# Thermal gray zone of the single-flux-quantum balanced comparator

A balanced comparator turns the sign of a small current into a choice: one of two Josephson junctions passes a flux quantum and the other does not. Thermal noise blurs this choice over a range of signal current called the gray zone. Let $P(I_x)$ be the probability that the lower junction switches at signal current $I_x$. The gray zone is defined here as the inverse slope at balance,

$$\Delta I=\left(\frac{dP}{dI_x}\right)^{-1}_{I_x=0}.$$

The result to be derived is

$$P=\frac12\left[1+\operatorname{erf}\left(\sqrt{\pi}\,\frac{I_x}{\Delta I}\right)\right],\qquad \Delta I=2\sqrt{I_cI_T}\,(\pi\kappa)^{1/4},\qquad I_T=\frac{2ek_BT}{\hbar}.$$

Here $I_c$ is the critical current of each junction, $e>0$ the elementary charge, and $\kappa$ the dimensionless rate at which the clock drives the circuit through balance.

## From the circuit to one equation

The model is a comparator of the YBa$_2$Cu$_3$O$_7$ ramp-edge kind. Its two junctions are taken as identical, with a sinusoidal supercurrent, a parallel resistance $R$ and no capacitance. They are in series: the upper one, with phase difference $\phi_1$, runs from the clock node to a middle node, and the lower one, with phase difference $\phi_2$, runs from there to ground. The signal $I_x$ enters the middle node.

The voltage across a junction is $V_j=(\hbar/2e)\,d\phi_j/dt$, and its current is

$$I_j=I_c\sin\phi_j+\frac{\hbar}{2eR}\frac{d\phi_j}{dt}+I_{n,j}(t).$$

The noise currents are independent, Gaussian and of zero mean, with the classical thermal correlator

$$\langle I_{n,j}(t)I_{n,j}(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t').$$

The clock source is stiff and noiseless: it imposes $\phi_1+\phi_2=\theta(t)$, which rises from $0$ to $2\pi$ during one clock pulse. Write

$$\phi_1=\frac{\theta}{2}-x,\qquad \phi_2=\frac{\theta}{2}+x.$$

Current conservation, $I_1+I_x=I_2$, together with $\sin\phi_2-\sin\phi_1=2\cos(\theta/2)\sin x$, gives

$$\frac{\hbar}{eR}\frac{dx}{dt}=-2I_c\cos\frac{\theta}{2}\,\sin x+I_x+I_{n,1}-I_{n,2}.$$

Now divide by $2I_c$ and measure time as $\tau=\omega_ct$, with $\omega_c=2eI_cR/\hbar$:

$$\frac{dx}{d\tau}=-\cos\frac{\theta}{2}\,\sin x+i+\xi(\tau),\qquad i=\frac{I_x}{2I_c}.$$

The difference of the two noise currents has the correlator $(4k_BT/R)\,\delta(t-t')$. Division by $4I_c^2$ and the rule $\delta(t-t')=\omega_c\,\delta(\tau-\tau')$ lead to

$$\langle\xi(\tau)\xi(\tau')\rangle=2G\,\delta(\tau-\tau'),\qquad 2G=\frac{k_BT\,\omega_c}{RI_c^2}=\frac{I_T}{I_c}.$$

Without signal and noise, $x=0$ is stable while $\theta<\pi$ and unstable once $\theta>\pi$. After the pulse, at $\theta=2\pi$, the stable states are $x=\pi$ and $x=-\pi$. The first has $\phi_2=2\pi$ and $\phi_1=0$, so the lower junction has switched. The second has the two roles exchanged.

Put $\tau=0$ at $\theta=\pi$. To first order in $x$ and $\tau$,

$$-\cos\frac{\theta}{2}\,\sin x\approx\kappa\tau x,\qquad \kappa=\frac12\left.\frac{d\theta}{d\tau}\right|_{0}=\frac{V_m}{2I_cR},$$

where $V_m$ is the clock voltage across the pair at that moment. The equation to be solved is therefore

$$\boxed{\frac{dx}{d\tau}=\kappa\tau x+i+\xi(\tau)}$$

The decision is identified with the sign of $x$ at late times: positive $x$ means that the lower junction switches. Both derivations start from this equation and find $P$ as a function of $i$.

## Derivation 1: follow the trajectory

This route solves the equation for one noise history and then asks how the solutions are distributed.

**Step 1: integrate.** Multiplying by $e^{-\kappa\tau^2/2}$ makes the terms in $x$ a total derivative:

$$\frac{d}{d\tau}\left(e^{-\kappa\tau^2/2}x\right)=e^{-\kappa\tau^2/2}\,[\,i+\xi(\tau)\,].$$

With a finite starting value $x_0$ at $\tau_0$,

$$x(\tau)=e^{\kappa\tau^2/2}A(\tau),\qquad A(\tau)=x_0e^{-\kappa\tau_0^2/2}+\int_{\tau_0}^{\tau}e^{-\kappa s^2/2}\,[\,i+\xi(s)\,]\,ds.$$

The prefactor is positive, so $x$ and $A$ have the same sign. The decision is the sign of $A$.

**Step 2: find the mean.** Let $\tau_0\to-\infty$ and $\tau\to\infty$. The memory of $x_0$ vanishes, and the mean of $A$ becomes

$$M=i\int_{-\infty}^{\infty}e^{-\kappa s^2/2}\,ds=i\sqrt{\frac{2\pi}{\kappa}}.$$

**Step 3: find the variance.** The delta function in the noise correlator removes one of two time integrals:

$$\sigma^2=2G\int_{-\infty}^{\infty}e^{-\kappa s^2}\,ds=2G\sqrt{\frac{\pi}{\kappa}}.$$

The integrand is even in $s$. Half of the variance thus comes from noise that arrives after $x=0$ has become unstable.

**Step 4: find the probability.** $A$ is a linear functional of Gaussian noise, so it is Gaussian. The probability of a positive value is

$$P=\int_0^\infty\frac{e^{-(A-M)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dA=\frac12\left[1+\operatorname{erf}\frac{M}{\sqrt2\,\sigma}\right].$$

The argument of the error function is

$$\frac{M}{\sqrt2\,\sigma}=\frac{i\sqrt{2\pi/\kappa}}{2\sqrt G\,(\pi/\kappa)^{1/4}}=\frac{i}{\sqrt{2G}}\left(\frac{\pi}{\kappa}\right)^{1/4}.$$

Setting it equal to $\sqrt\pi\,i/\delta i$ gives

$$P=\frac12\left[1+\operatorname{erf}\frac{\sqrt\pi\,i}{\delta i}\right],\qquad \delta i=\sqrt{2G}\,(\pi\kappa)^{1/4}.$$

Since $\operatorname{erf}'(0)=2/\sqrt\pi$, the slope $dP/di$ at $i=0$ is $1/\delta i$. This matches the definition of the gray zone.

## Derivation 2: propagate the decision backward

This route never solves for a trajectory. It treats the probability of a positive decision as a function of the present state and finds the differential equation which that function obeys.

**Step 1: set up the equation.** Let $u(x,\tau)$ be the probability that the phase variable is positive at a final time $\tau_f$, given the value $x$ at time $\tau$. During a short step $d\tau$ the variable changes by $dx$, with mean $(\kappa\tau x+i)\,d\tau$ and variance $2G\,d\tau$. The probability before the step equals its average after the step:

$$u(x,\tau)=\langle u(x+dx,\tau+d\tau)\rangle.$$

Expansion to first order in $d\tau$ gives the backward Kolmogorov equation

$$\frac{\partial u}{\partial\tau}+(\kappa\tau x+i)\frac{\partial u}{\partial x}+G\frac{\partial^2u}{\partial x^2}=0.$$

At $\tau_f$ the outcome is known: $u=1$ for $x>0$ and $u=0$ for $x<0$. The bounded solution with this final condition is the required probability.

**Step 2: reduce it to ordinary equations.** Try a smoothed step with a moving centre $-b(\tau)$ and a changing squared width $w(\tau)$:

$$u=\frac12\left[1+\operatorname{erf}z\right],\qquad z=\frac{x+b(\tau)}{\sqrt{w(\tau)}}.$$

The derivatives are

$$\frac{\partial u}{\partial x}=\frac{e^{-z^2}}{\sqrt{\pi w}},\qquad \frac{\partial^2u}{\partial x^2}=-\frac{2(x+b)}{w}\,\frac{e^{-z^2}}{\sqrt{\pi w}},$$

$$\frac{\partial u}{\partial\tau}=\left[b'-\frac{(x+b)w'}{2w}\right]\frac{e^{-z^2}}{\sqrt{\pi w}}.$$

Insert them, cancel the common factor, and write $\kappa\tau x=\kappa\tau(x+b)-\kappa\tau b$:

$$\left[b'-\kappa\tau b+i\right]+(x+b)\left[\kappa\tau-\frac{w'}{2w}-\frac{2G}{w}\right]=0.$$

This holds for every $x$ if both brackets vanish:

$$b'=\kappa\tau b-i,\qquad w'=2\kappa\tau w-4G.$$

**Step 3: solve from the end.** The final step is sharp and centred at zero, so $b(\tau_f)=0$ and $w(\tau_f)=0$. The solutions are

$$b(\tau)=i\,e^{\kappa\tau^2/2}\int_\tau^{\tau_f}e^{-\kappa s^2/2}\,ds,\qquad w(\tau)=4G\,e^{\kappa\tau^2}\int_\tau^{\tau_f}e^{-\kappa s^2}\,ds.$$

Just before $\tau_f$, $b$ is proportional to $\tau_f-\tau$ and $\sqrt w$ to $\sqrt{\tau_f-\tau}$. Their ratio tends to zero, and the required step is recovered for every $x\neq0$.

**Step 4: go to the start.** Let $\tau_f\to\infty$ and then $\tau\to-\infty$ at finite $x$. The width $\sqrt w$ grows as $e^{\kappa\tau^2/2}$, so $x/\sqrt w\to0$. In $b/\sqrt w$ the exponentials cancel:

$$z\to\frac{i\sqrt{2\pi/\kappa}}{\sqrt{4G\sqrt{\pi/\kappa}}}=\frac{i}{\sqrt{2G}}\left(\frac{\pi}{\kappa}\right)^{1/4}=\frac{\sqrt\pi\,i}{\delta i}.$$

Hence $\delta i=\sqrt{2G}\,(\pi\kappa)^{1/4}$, as in the first derivation.

The route also gives the point of even odds during the clock pulse, $x=-b(\tau)$. At $\tau=0$ it lies at

$$x=-i\sqrt{\frac{\pi}{2\kappa}}.$$

With a positive signal, a slightly negative phase variable at this moment still has more than an even chance of a positive decision.

## Return to amperes

Since $I_x=2I_ci$ and $2G=I_T/I_c$,

$$\Delta I=2I_c\,\delta i=2\sqrt{I_cI_T}\,(\pi\kappa)^{1/4}=2\sqrt{I_cI_T}\left(\frac{\pi V_m}{2I_cR}\right)^{1/4}.$$

Two design rules follow, and they differ in what is held fixed:

- **Fixed ratio $V_m/(I_cR)$:** $\Delta I\propto\sqrt{I_cT}$. A fourfold critical current doubles the gray zone.
- **Fixed $V_m$ and $R$:** $\Delta I\propto I_c^{1/4}T^{1/2}$. A fourfold critical current widens the gray zone by the factor $\sqrt2$.

The transfer curve has one shape for all parameters:

| $I_x/\Delta I$ | $P$ |
|---|---|
| 0 | 1/2 |
| 1/4 | 0.735 |
| 1/2 | 0.895 |
| 1 | 0.9939 |

## Worked example at 50 K

Take the model comparator at 50 K with an assumed critical current of 250 µA, an assumed resistance of 1 Ω per junction and an assumed clock voltage $V_m$ of 0.25 mV. The numbers below belong to this model.

1. The thermal current is $I_T=$ 2.10 µA, so $2G=I_T/I_c=$ 0.00839.
2. The sweep rate is $\kappa=V_m/(2I_cR)=$ 0.500.
3. The gray zone is $\Delta I=$ 51.3 µA.
4. The weight $e^{-\kappa s^2/2}$ has a standard deviation of $1/(\omega_c\sqrt\kappa)=$ 1.86 ps in physical time. This is the time scale on which the decision is made.

Two premises can be checked with the same numbers. The ratio $\hbar\omega_c/k_BT$ is 0.116, so the thermal energy exceeds the quantum $\hbar\omega_c$. At $\tau=0$ and zero signal, half of the noise integral has been collected, and the root-mean-square value of $x$ is

$$x_{\rm rms}=\sqrt{G\sqrt{\pi/\kappa}},$$

which is 0.103 rad. The leading relative difference between $x$ and $\sin x$, namely $x^2/6$, is then 0.0018.

**Effect of a finite clock pulse.** Let the clock voltage be a rectangular pulse of height $V_m$ and area $h/2e$. During the pulse $\theta=\pi+2\kappa\tau$, so the growth rate is $\sin\kappa\tau$ instead of $\kappa\tau$. Before the pulse it is $-1$, and after it $+1$. The first derivation carries over with $e^{-\kappa s^2/2}$ replaced by an even weight $K(s)$. For $s>0$,

$$K(s)=\begin{cases}e^{-(1-\cos\kappa s)/\kappa}, & s\le\pi/2\kappa,\\[2pt] e^{-1/\kappa-(s-\pi/2\kappa)}, & s>\pi/2\kappa.\end{cases}$$

With $K_1=\int_0^\infty K\,ds$ and $K_2=\int_0^\infty K^2\,ds$, the mean is $M=2iK_1$ and the variance is $\sigma^2=4GK_2$. The relation $\sqrt\pi\,i/\delta i=M/(\sqrt2\,\sigma)$ then gives

$$\Delta I=2I_c\,\frac{\sqrt{2\pi GK_2}}{K_1}.$$

Its value is 48.0 µA, which is 6.4 % below the result for a growth rate linear in time.

The gray zone $\Delta I$ is plotted against the clock voltage $V_m$ for both growth rates, with $T=$ 50 K, $I_c=$ 250 µA and $R=$ 1 Ω held fixed. The two curves nearly coincide at low clock voltage. At high voltage the result for the rectangular pulse levels off, while the closed formula keeps rising.

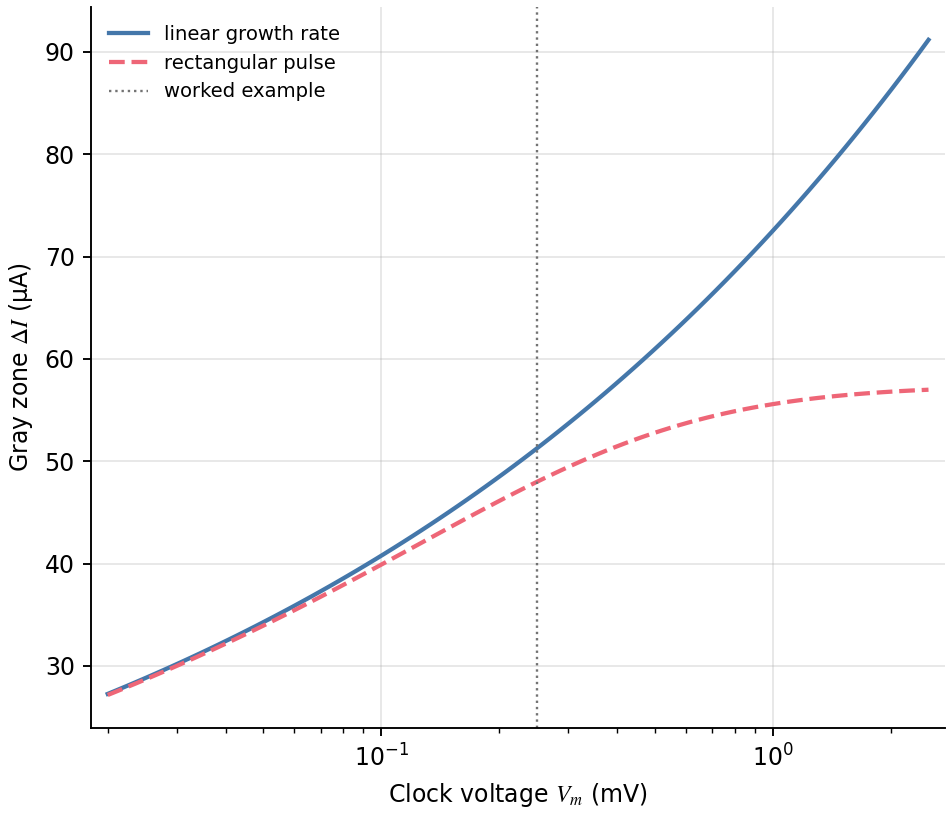

**Signal for a given error rate.** A positive signal is misread with probability

$$1-P=\frac12\operatorname{erfc}\left(\sqrt\pi\,\frac{I_x}{\Delta I}\right).$$

For a permitted error probability of 10⁻⁶, the closed formula for $\Delta I$ requires $I_x=$ 97.2 µA, or 1.90 gray zones.

## What each route assumes

Both derivations share these premises:

- The junctions are identical, with a sinusoidal supercurrent, a constant resistance and no capacitance.
- The clock fixes $\phi_1+\phi_2$ and adds no noise.
- The growth rate is linear in $x$ and in $\tau$ over the interval that determines the decision.
- The clock sweep starts early enough for the initial value to be forgotten, and the sign of $x$ at late times fixes which junction switches.
- The noise is Gaussian, white and independent of $x$.

**Derivation 1** rests on linearity in $x$, which allows signal and noise to be added with a common weight. Whiteness enters in the variance alone. For stationary Gaussian noise with another correlator $C(s-s')$, the error function remains, and the variance becomes

$$\sigma^2=\iint e^{-\kappa(s^2+s'^2)/2}\,C(s-s')\,ds\,ds',$$

provided that this integral is finite and positive.

**Derivation 2** rests on noise without memory, because the present $x$ must be enough to determine the odds of the outcome. Linearity in $x$ enters in the error-function form of the solution. For a smooth nonlinear drift $f(x,\tau)$, the backward equation keeps its form with $f$ in place of $\kappa\tau x+i$, and $u$ must be found anew.